Dear colleague,

Your reactance matrix for H₂ + H₂ rotational excitation determines the repulsive core of a two-channel model. The data, made for this exercise, are $K_{11}$ = 1.76, $K_{12}=K_{21}$ = 0.12 and $K_{22}$ = −0.68, with independent standard errors $\sigma$ = 0.01. The collision energy is $E=2k_BT$ = 51.7 meV, with $T$ = 300 K.

**Model.** The channels are the rotor levels $(0,0)$ and $(2,0)$, without centrifugal terms; the reduced mass $\mu$ is half of 2.016 amu. I assume:

- an excitation threshold $\Delta$ = 45 meV;
- a hard wall at $r_0$ = 2.0 Å;
- an unknown constant symmetric potential matrix $V$ out to $r_1$ = 2.5 Å;
- an uncoupled well, 3 meV deep in both channels, out to $r_2$ = 3.5 Å, and no potential beyond.

The solution matrix obeys $\psi''=W\psi$, where $W=2\mu V/\hbar^2-k^2$ and $\hbar^2k^2/2\mu=\mathrm{diag}(E,E-\Delta)$.

**Propagation.** The log-derivative $Y=\psi'\psi^{-1}$ obeys $Y'=W-Y^2$. Across a sector from $a$ to $b=a+h$ with constant $W=p^2$, the hyperbolic solutions give

$$\psi_a'=-A\psi_a+B\psi_b,\qquad \psi_b'=-B\psi_a+A\psi_b,$$

with $A=p\coth ph$ and $B=p\,\mathrm{csch}\,ph$, trigonometric for negative eigenvalues of $W$. Provided the inverses exist, substituting $\psi_a'=Y_a\psi_a$ yields

$$Y_b=A-B(Y_a+A)^{-1}B.\tag{1}$$

Since $A^2-B^2=p^2$, solving for values in terms of slopes gives the same law for $R=Y^{-1}$, with $\coth(ph)/p$ and $\mathrm{csch}(ph)/p$ replacing $A$ and $B$. Starting at the wall, $\psi_a=0$ gives $Y_b=A$, so $Y$ is symmetric.

Outside, write $\psi=J+NK$ with $J=k^{-1/2}\sin kr$ and $N=k^{-1/2}\cos kr$. Matching at $r_2$ gives

$$K=-(YN-N')^{-1}(YJ-J').\tag{2}$$

**Inversion.** Reversing (2) and (1), with the well's $A$ and $B$,

$$Y(r_2)=(J'+N'K)(J+NK)^{-1},\qquad Y(r_1)=B\,[A-Y(r_2)]^{-1}B-A.$$

Your data give $Y(r_1)$ the eigenvalues $y_1$ = 4.60 Å⁻¹ and $y_2$ = 7.33 Å⁻¹, with projectors $P_1,P_2$. In the core, now with $h=r_1-r_0$, we have $Y(r_1)=f(W)$, where $f(w)=\sqrt w\coth(h\sqrt w)$. I select the nodeless branch $w>-\pi^2/h^2$. Solving $f(p_i^2)=y_i$ gives $p_1$ = 4.50 Å⁻¹ and $p_2$ = 7.32 Å⁻¹; then $W=\sum_ip_i^2P_i$ supplies $V$.

**Errors.** Linearising, $\delta Y'=\delta W-Y\delta Y-\delta Y\,Y$, hence

$$(\psi^T\delta Y\,\psi)'=\psi^T\delta W\,\psi.\tag{3}$$

For one eigenchannel this gives $f'(p^2)=\int_0^h\sinh^2(px)\,dx/\sinh^2ph>0$, so the roots are unique on our branch.

Varying $Y\psi=\psi'$ at $r_2$ and using $JN'-J'N=-1$ gives $\psi^T\delta Y\,\psi=-\delta K$. By (3) this product is constant across the well, so at $r_1$

$$\delta Y=-(\psi^T)^{-1}\delta K\,\psi^{-1},\qquad \psi(r_1)=B^{-1}[A-Y(r_2)]\,\psi(r_2).$$

First-order perturbation of $f(W)$ then gives

$$\delta V=\frac{\hbar^2}{2\mu}\sum_{i,j}\frac{P_i\,\delta Y\,P_j}{F_{ij}},\qquad F_{ii}=f'(p_i^2),\quad F_{12}=F_{21}=\frac{y_1-y_2}{p_1^2-p_2^2}.$$

I shift each datum by $\sigma$ in turn and add the responses in quadrature. The model's core, in meV, is:

| Element | Value | Standard error | Thick-core shift |
|---|---|---|---|
| $V_{11}$ | 100.0 | 0.7 | 1.8 |
| $V_{12}$ | 20.0 | 1.9 | -0.5 |
| $V_{22}$ | 111.5 | 5.5 | 0.4 |

**The wall.** By (3), where $\delta W=0$, an error in $Y$ along a closed-channel solution $\psi\propto e^{pr}$ decays as $e^{-2pr}$. Both core eigenchannels are locally closed, $p_i^2>0$, which damps the wall's influence. Letting $h\to\infty$ at fixed data replaces $W$ by $Y(r_1)^2$, a change of $p^2\,\mathrm{csch}^2ph$ evaluated at the original $p$ and $h$. Multiplied by $\hbar^2/2\mu$, this is the last column. Its magnitude is below the standard error for $V_{12}$ and $V_{22}$ but above it for $V_{11}$, so your $V_{11}$ must be quoted together with the assumed wall position.

Thickening the core at fixed data can be followed by repeating the inversion for each wall position $r_0$, as plotted for $V_{11}$ with $K$, $r_1$ = 2.5 Å and the well unchanged. As the wall moves inward from $r_0$ = 2.0 Å, $V_{11}$ rises from 100.0 meV, leaves the band of one standard error, ±0.7 meV, and levels off at the thick-core limit of 101.8 meV. Moving the wall outward weakens the damping, and $V_{11}$ falls ever more steeply.

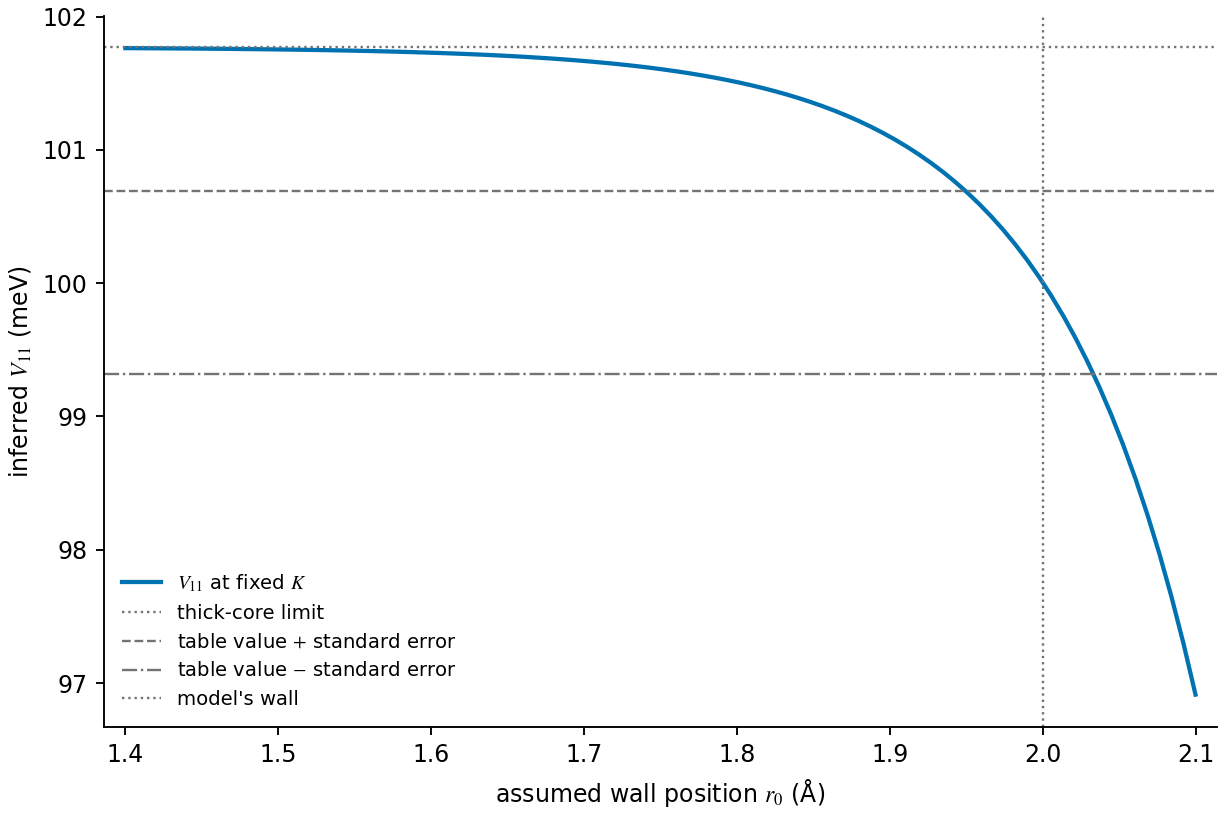

